# Why does the pump's nitrogen purge set the fuel demand of an abatement burner?

The exhaust of an $\mathrm{NF_3}$ chamber clean leaves my vacuum pump mixed with a nitrogen purge. It then enters a hydrogen–air burner whose outlet has to be at 1200 K. My first estimate of the hydrogen flow is the power needed to heat the purge, divided by the heating value of hydrogen. That estimate leaves out the combustion air, which must be heated too and which grows with the very hydrogen flow I am trying to find.

How do I close this loop? How does the result depend on the purge flow and on the target temperature, and where does the $\mathrm{NF_3}$ enter?

---

## Answer

The loop closes in one linear equation. Each mole of fuel must first bring its own products, including what remains of its air, to the target temperature, and the rest of its heating value is available for the purge. The fuel demand is therefore the heat taken up by the purge divided by that remainder. The remainder vanishes at the adiabatic flame temperature of the undiluted fuel–air mixture, and there the demand diverges.

### 1. Premises and conventions

Every $n$ below is a molar flow rate: $n_p>0$ is the purge nitrogen, $n_f$ the hydrogen fuel and $n_x$ the $\mathrm{NF_3}$ that reaches the burner. Sections 2 to 6 treat $n_x=0$, and section 7 adds the $\mathrm{NF_3}$. The model burner is defined by five premises.

1. **Steady adiabatic flow.** No heat crosses the walls and no shaft work is done. The energy balance contains no kinetic or potential energy of the streams.
2. **Ideal gases.** All streams are ideal mixtures of ideal gases. Species $j$ has a molar enthalpy $h_j(T)$, which includes its enthalpy of formation, and a molar heat capacity at constant pressure $c_j(T)=dh_j/dT$. Each $c_j$ is continuous and stays above some positive constant $c_{\min}$.
3. **Two temperatures.** Purge, fuel and air enter at the same temperature $T_0$. The gas leaves fully mixed at the target temperature $T>T_0$.
4. **Air in proportion to fuel.** Air consists of $r$ moles of $\mathrm{N_2}$ per mole of $\mathrm{O_2}$. The burner receives $\lambda$ times the air needed to burn its hydrogen feed, with a fixed $\lambda\ge 1$.
5. **Complete combustion.** Nitrogen passes through unchanged, the water leaves as vapour, nothing dissociates, and all the hydrogen reacts according to

$$\mathrm{H_2}+\tfrac12\,\mathrm{O_2}\;\longrightarrow\;\mathrm{H_2O}. \tag{1}$$

The sensible enthalpy of species $j$ is counted from the inlet temperature:

$$\Delta h_j(T)=h_j(T)-h_j(T_0)=\int_{T_0}^{T}c_j(T')\,dT'. \tag{2}$$

By premise 2 it is positive for $T>T_0$ and increases with $T$.

The lower heating value (LHV), written $Q$, is the enthalpy released per mole of fuel by reaction (1) when reactants and products are at $T_0$ and the water is vapour:

$$Q=h_{\mathrm{H_2}}(T_0)+\tfrac12 h_{\mathrm{O_2}}(T_0)-h_{\mathrm{H_2O}}(T_0). \tag{3}$$

With this sign convention a release of heat is positive, and we take $Q>0$.

### 2. The first law for the burner

Draw a control volume around the burner, from its inlets to its outlet. A mole of gas that enters brings its internal energy $u$. The gas behind it also does the work $pv$ in pushing it in, where $p$ is the pressure and $v$ the molar volume. The entering mole thus delivers the enthalpy $h=u+pv$, and a leaving mole removes its enthalpy for the same reason.

By premise 1 no other energy crosses the boundary, and the energy stored inside is constant. The enthalpy flows in and out are therefore equal. By premise 2 the enthalpy of a mixture is the sum of the enthalpies of its components and does not depend on pressure. With the temperatures of premise 3,

$$\sum_{i\ \mathrm{in}} n_i\,h_i(T_0)=\sum_{j\ \mathrm{out}} n_j\,h_j(T). \tag{4}$$

Now insert $h_j(T)=h_j(T_0)+\Delta h_j(T)$ on the right and move the terms at $T_0$ to the left:

$$\sum_{i\ \mathrm{in}} n_i\,h_i(T_0)-\sum_{j\ \mathrm{out}} n_j\,h_j(T_0)=\sum_{j\ \mathrm{out}} n_j\,\Delta h_j(T). \tag{5}$$

The left side is the power that the chemical change would release at the constant temperature $T_0$. The right side is the power needed to raise the outlet gas from $T_0$ to $T$. Equation (5) involves the inlet and outlet states and nothing in between, so it holds whether the purge passes through the flame or joins the hot gas downstream.

### 3. What leaves the burner

By reaction (1), the hydrogen flow $n_f$ consumes the oxygen flow $n_f/2$ and makes the water flow $n_f$. By premise 4 the air supplies the oxygen flow $\lambda n_f/2$, together with $r$ times as much nitrogen. This fixes all the flows:

| Species | Flow in | Flow out |
|---|---|---|
| $\mathrm{H_2}$ | $n_f$ | $0$ |
| $\mathrm{O_2}$ | $\lambda n_f/2$ | $(\lambda-1)n_f/2$ |
| $\mathrm{N_2}$ from the air | $\lambda r n_f/2$ | $\lambda r n_f/2$ |
| $\mathrm{H_2O}$ | $0$ | $n_f$ |
| $\mathrm{N_2}$ from the purge | $n_p$ | $n_p$ |

Apart from the purge, each outlet flow has the form $\nu_j n_f$, with

$$\nu_{\mathrm{H_2O}}=1,\qquad \nu_{\mathrm{O_2}}=\frac{\lambda-1}{2},\qquad \nu_{\mathrm{N_2}}=\frac{\lambda r}{2}. \tag{6}$$

These are the **products per mole of fuel**. In this convention the products include the unused oxygen and the nitrogen of the combustion air, because both scale with $n_f$. The purge is kept separate because it does not. The condition $\lambda\ge1$ ensures that $\nu_{\mathrm{O_2}}$ is not negative.

### 4. Solving for the fuel flow

On the left side of (5), the nitrogen cancels, since the same flow enters and leaves. The oxygen appears with the difference $\lambda n_f/2-(\lambda-1)n_f/2=n_f/2$. What remains is

$$n_f\left[h_{\mathrm{H_2}}(T_0)+\tfrac12 h_{\mathrm{O_2}}(T_0)-h_{\mathrm{H_2O}}(T_0)\right]=n_f\,Q,$$

by definition (3). The heating value that appears is the lower one because the water leaves as vapour.

On the right side of (5), the outlet column of the table gives one term for the purge and one for each product. The balance becomes

$$n_f\,Q=n_p\,\Delta h_{\mathrm{N_2}}(T)+n_f\sum_j\nu_j\,\Delta h_j(T). \tag{7}$$

The unknown $n_f$ stands on both sides, which is the loop in your question. To collect its terms, define the heat available to the purge per mole of fuel,

$$D(T)=Q-\sum_j\nu_j\,\Delta h_j(T). \tag{8}$$

Equation (7) then reads $n_fD(T)=n_p\,\Delta h_{\mathrm{N_2}}(T)$. Wherever $D(T)>0$, division gives the fuel demand:

$$\boxed{\;n_f=\frac{n_p\,\Delta h_{\mathrm{N_2}}(T)}{Q-\sum_j\nu_j\,\Delta h_j(T)}\;} \tag{9}$$

Going round the loop step by step gives the same result. Your first estimate is $n_{\mathrm{est}}=n_p\,\Delta h_{\mathrm{N_2}}/Q$. Heating the products of that fuel takes the additional fuel $\varepsilon\,n_{\mathrm{est}}$, where $\varepsilon=\sum_j\nu_j\Delta h_j/Q$. Heating the products of the additional fuel takes $\varepsilon^2 n_{\mathrm{est}}$, and so on. For $\varepsilon<1$ the geometric series converges:

$$n_f=n_{\mathrm{est}}\left(1+\varepsilon+\varepsilon^2+\dots\right)=\frac{n_{\mathrm{est}}}{1-\varepsilon}.$$

Since $1-\varepsilon=D/Q$, this is (9). Your estimate is thus the fraction $D/Q$ of the demand, and $D/Q$ is also the share of the released heat that ends up in the purge.

### 5. Consequences

**The demand is linear in the purge.** At fixed $T$, $T_0$, $\lambda$ and $r$, neither $\Delta h_{\mathrm{N_2}}$ nor $D$ contains $n_p$. The ratio $n_f/n_p$ is then a constant, and doubling the purge doubles the fuel. The air flow $\lambda(1+r)n_f/2$, the released power $n_fQ$ and the total outlet flow $n_p+n_f\sum_j\nu_j$ double with it.

**The denominator has a single zero.** Define the heat capacity of the products per mole of fuel,

$$C(T)=\sum_j\nu_j\,c_j(T).$$

Differentiating (8) with the help of (2) gives $dD/dT=-C(T)$. Because $\nu_{\mathrm{H_2O}}=1$ and the other $\nu_j$ are not negative, $C(T)\ge c_{\min}$. So $D$ starts from $D(T_0)=Q>0$, falls strictly, and obeys $D(T)\le Q-c_{\min}(T-T_0)$, which makes it negative at large enough $T$. By the intermediate value theorem it has a zero, and by its strict decrease there is no second one. Call that temperature $T_{\mathrm{ad}}$:

$$Q=\sum_j\nu_j\,\Delta h_j(T_{\mathrm{ad}}). \tag{10}$$

**The zero is the undiluted flame temperature.** Set $n_p=0$ in (7) and divide by $n_f$: the result is (10). Hence $T_{\mathrm{ad}}$ is the outlet temperature of the same burner without purge. It is the adiabatic flame temperature of the fuel–air mixture under premises 1 to 5, at the same $\lambda$ and $T_0$. "Undiluted" here means free of purge, with the air nitrogen and the excess oxygen still present.

**The demand diverges at that temperature.** Substituting (10) into (8) turns the denominator into an integral:

$$D(T)=\sum_j\nu_j\left[\Delta h_j(T_{\mathrm{ad}})-\Delta h_j(T)\right]=\int_T^{T_{\mathrm{ad}}}C(T')\,dT'.$$

The balance (7) can therefore be written as

$$n_f\int_T^{T_{\mathrm{ad}}}C(T')\,dT'=n_p\int_{T_0}^{T}c_{\mathrm{N_2}}(T')\,dT'. \tag{11}$$

The enthalpy that the flame gas gives up in cooling from $T_{\mathrm{ad}}$ to $T$ equals the enthalpy that the purge gains in warming from $T_0$ to $T$. By the mean value theorem, the integral on the left is $C(\xi)\,(T_{\mathrm{ad}}-T)$ for some $\xi$ between $T$ and $T_{\mathrm{ad}}$. As $T$ approaches $T_{\mathrm{ad}}$ from below, so does $\xi$, and the continuity of $C$ gives

$$\lim_{T\to T_{\mathrm{ad}}^-}\,(T_{\mathrm{ad}}-T)\,n_f=\frac{n_p\,\Delta h_{\mathrm{N_2}}(T_{\mathrm{ad}})}{C(T_{\mathrm{ad}})}. \tag{12}$$

The right side is finite and positive, so $n_f$ diverges as $1/(T_{\mathrm{ad}}-T)$. For $T\ge T_{\mathrm{ad}}$ we have $D\le0$ while $n_p\,\Delta h_{\mathrm{N_2}}>0$, and no positive fuel flow satisfies (7). The range of validity of (9) is thus $T_0<T<T_{\mathrm{ad}}$, under premises 1 to 5.

**The demand rises steadily with the target.** The logarithmic derivative of (9) at fixed purge is

$$\frac{1}{n_f}\frac{\partial n_f}{\partial T}=\frac{c_{\mathrm{N_2}}(T)}{\Delta h_{\mathrm{N_2}}(T)}+\frac{C(T)}{D(T)}. \tag{13}$$

The first term comes from the purge needing more heat, and the second from each mole of fuel having less to spare. Both are positive in the range of validity. The ratio $n_f/n_p$ therefore climbs strictly from zero at $T_0$ to infinity at $T_{\mathrm{ad}}$, and each positive ratio belongs to one outlet temperature.

**Excess air costs fuel.** Inserting (6) into (8) and separating the part that depends on $\lambda$ gives

$$D=D_1-\frac{\lambda-1}{2}\left(\Delta h_{\mathrm{O_2}}+r\,\Delta h_{\mathrm{N_2}}\right),\qquad D_1=Q-\Delta h_{\mathrm{H_2O}}-\frac r2\,\Delta h_{\mathrm{N_2}}.$$

Here $D_1$ is the value for stoichiometric air, $\lambda=1$. The bracket is positive, so $D$ falls and the demand rises as $\lambda$ grows. For a target with $D_1>0$, the denominator reaches zero at

$$\lambda_{\max}=1+\frac{2D_1}{\Delta h_{\mathrm{O_2}}+r\,\Delta h_{\mathrm{N_2}}}. \tag{14}$$

At this air ratio, $T_{\mathrm{ad}}$ has dropped to the target temperature.

### 6. Closed form for constant heat capacities

Take in addition each $c_j$ to be independent of temperature. Then $\Delta h_j=c_j(T-T_0)$, and (10) gives

$$T_{\mathrm{ad}}=T_0+\frac{Q}{C}. \tag{15}$$

The integrals in (11) become $C(T_{\mathrm{ad}}-T)$ and $c_{\mathrm{N_2}}(T-T_0)$, so that

$$\frac{n_f}{n_p}=\frac{c_{\mathrm{N_2}}}{C}\,\frac{T-T_0}{T_{\mathrm{ad}}-T}. \tag{16}$$

The sensitivity (13) reduces to

$$\frac{1}{n_f}\frac{\partial n_f}{\partial T}=\frac{1}{T-T_0}+\frac{1}{T_{\mathrm{ad}}-T}. \tag{17}$$

### 7. Where the NF₃ enters

Return to general heat capacities and let the flow $n_x$ of $\mathrm{NF_3}$ enter at $T_0$. We extend premise 5 by taking it to be fully converted to gaseous products according to

$$\mathrm{NF_3}+\tfrac32\,\mathrm{H_2}\;\longrightarrow\;\tfrac12\,\mathrm{N_2}+3\,\mathrm{HF}. \tag{18}$$

The enthalpy released at $T_0$ per mole of $\mathrm{NF_3}$ is

$$q=h_{\mathrm{NF_3}}(T_0)+\tfrac32h_{\mathrm{H_2}}(T_0)-\tfrac12h_{\mathrm{N_2}}(T_0)-3h_{\mathrm{HF}}(T_0).$$

The symbol $n_f$ still denotes the whole hydrogen feed, and the air is still metered in proportion to it. Reaction (18) takes the hydrogen flow $\tfrac32n_x$, and the remaining $n_f-\tfrac32n_x$ burns by reaction (1). The oxygen flow $\tfrac34n_x$ that would have burnt the diverted hydrogen is left over. The outlet flows are now:

| Species | Flow out |
|---|---|
| $\mathrm{H_2O}$ | $n_f-\tfrac32n_x$ |
| $\mathrm{O_2}$ | $\nu_{\mathrm{O_2}}n_f+\tfrac34n_x$ |
| $\mathrm{N_2}$ | $n_p+\nu_{\mathrm{N_2}}n_f+\tfrac12n_x$ |
| $\mathrm{HF}$ | $3n_x$ |

The left side of (5) is the sum of the heats of the two reactions, and the right side follows from this table:

$$\left(n_f-\tfrac32n_x\right)Q+n_xq=n_p\,\Delta h_{\mathrm{N_2}}+n_f\sum_j\nu_j\,\Delta h_j+n_xS,$$

where the sum runs over the products in (6) and

$$S=\tfrac12\Delta h_{\mathrm{N_2}}+3\,\Delta h_{\mathrm{HF}}+\tfrac34\Delta h_{\mathrm{O_2}}-\tfrac32\Delta h_{\mathrm{H_2O}}.$$

The terms in $n_f$ combine to $n_fD$ as before. The terms in $n_x$ combine to $n_xG$, with

$$G(T)=q-\tfrac32Q-S(T).$$

This is the net heat that one mole of $\mathrm{NF_3}$ contributes at fixed hydrogen and air flows. The balance reads $n_fD+n_xG=n_p\,\Delta h_{\mathrm{N_2}}$, and its solution is

$$n_f=\frac{n_p\,\Delta h_{\mathrm{N_2}}-n_xG}{D}=\frac{n_p\,\Delta h_{\mathrm{N_2}}}{D}\,(1-\delta),\qquad \delta=\frac{n_xG}{n_p\,\Delta h_{\mathrm{N_2}}}. \tag{19}$$

At fixed $n_x$, the demand is still a straight line in $n_p$, with the same slope $\Delta h_{\mathrm{N_2}}/D$ and an offset $-n_xG/D$. The purge sets the demand to within the fraction $|\delta|$ of the value (9). The denominator is unchanged, so the divergence stays at $T_{\mathrm{ad}}$ provided the numerator is positive there.

The solution requires enough hydrogen for reaction (18), that is $n_f\ge\tfrac32n_x$. For $D>0$, inserting (19) turns this into a condition on the purge:

$$n_p\ge n_x\,\frac{G+\tfrac32D}{\Delta h_{\mathrm{N_2}}}. \tag{20}$$

### 8. Numerical illustration

Take a target of 1200 K, an inlet temperature of 300 K, a purge of 0.04 mol/s and an air ratio $\lambda$ of 1.2. During the clean, let 0.0004 mol/s of $\mathrm{NF_3}$ reach the burner. The gases are model gases with constant heat capacities and the following assumed round parameters, so the results below are those of the model.

| Assumed parameter | Value |
|---|---|
| Lower heating value $Q$ | 240 kJ/mol |
| Heat $q$ of reaction (18) | 700 kJ/mol |
| Nitrogen-to-oxygen ratio $r$ of the air | 3.8 |
| $c_{\mathrm{N_2}}$ | 31 J/(mol K) |
| $c_{\mathrm{O_2}}$ | 33 J/(mol K) |
| $c_{\mathrm{H_2O}}$ | 38 J/(mol K) |
| $c_{\mathrm{HF}}$ | 30 J/(mol K) |

**Purge without NF₃.** By (6), each mole of hydrogen yields one mole of water, 0.10 mol of oxygen and 2.28 mol of nitrogen. Their heat capacity $C$ is 112.0 J/(mol K), and (15) puts $T_{\mathrm{ad}}$ at 2443 K.

Heating these products to the target takes 100.8 kJ per mole of fuel, which leaves 139.2 kJ/mol for $D$. Each mole of purge needs 27.9 kJ. Equation (9) then gives 0.200 mol of hydrogen per mole of purge, or a fuel demand of **0.00802 mol/s**. Your first estimate gives 0.00465 mol/s, which is 58.0 % of this.

The released power $n_fQ$ is 1.924 kW, and it is divided as follows:

| Gas heated | Power (kW) |
|---|---|
| Purge nitrogen | 1.116 |
| Nitrogen of the air | 0.510 |
| Water vapour | 0.274 |
| Excess oxygen | 0.024 |

By (17), the demand rises by 0.192 % per kelvin at this target. By (14), the target is within reach for air ratios below 3.25. At the chosen air ratio, (16) shows the approach to the divergence:

| Target $T$ (K) | Hydrogen per mole of purge, $n_f/n_p$ |
|---|---|
| 900 | 0.108 |
| 1200 | 0.200 |
| 1800 | 0.646 |
| 2100 | 1.45 |
| 2400 | 13.4 |

**During the clean.** At 1200 K the net heat $G$ is 274 kJ/mol. Condition (20) asks for a purge of at least 0.00692 mol/s, which is met. The $\mathrm{NF_3}$ supplies the fraction $\delta$ of the heat that the purge takes up, here 9.82 %. By (19), the model burner then needs **0.00723 mol/s** of hydrogen, and each additional mole of purge costs a further 0.200 mol.

Closing the loop replaces your first estimate by (9), or by (19) during the clean, and the figure shows all three against the target temperature for a purge of 0.04 mol/s, an inlet at 300 K, $\lambda$ = 1.2 and, during the clean, 0.0004 mol/s of $\mathrm{NF_3}$. The estimate falls ever further short as the target rises, because it misses the divergence at $T_{\mathrm{ad}}$ = 2443 K, just beyond the right edge. The $\mathrm{NF_3}$ lowers the demand by the fraction $\delta$, which is largest at low targets, where the purge takes up little heat.

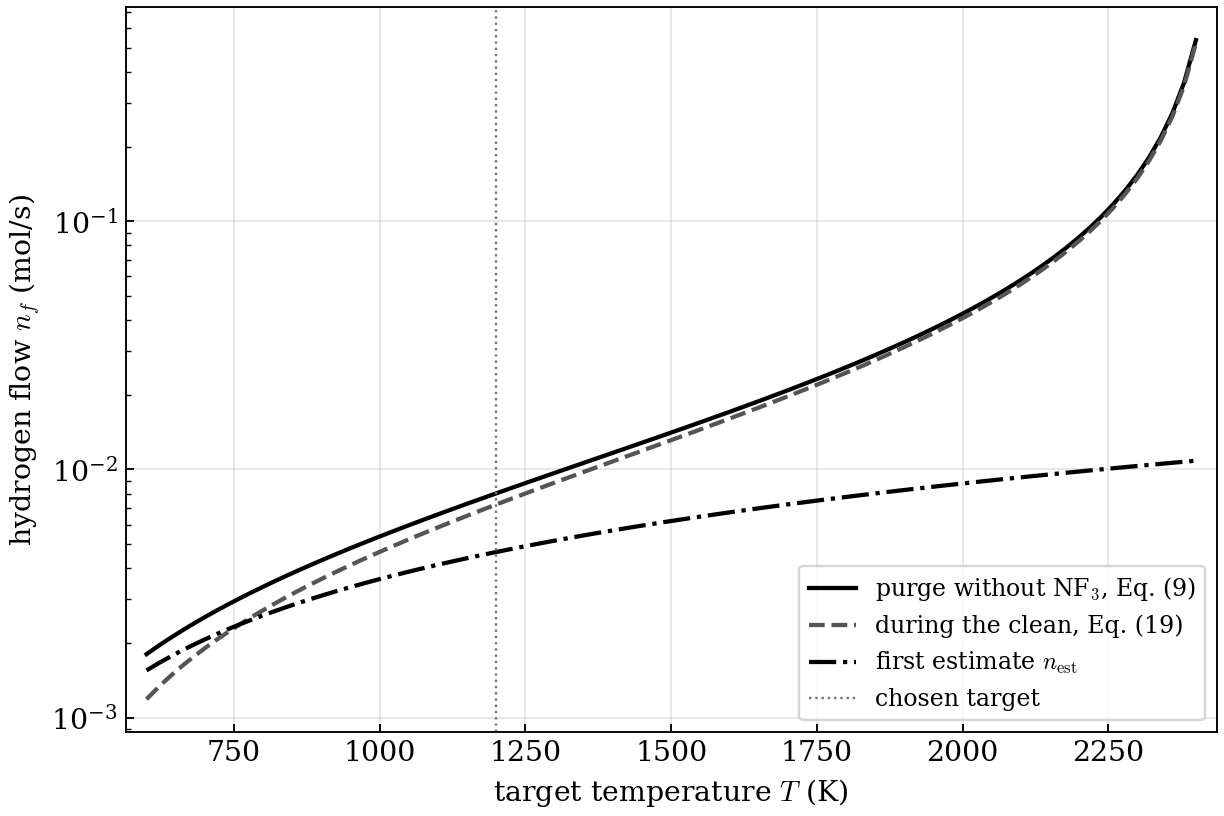

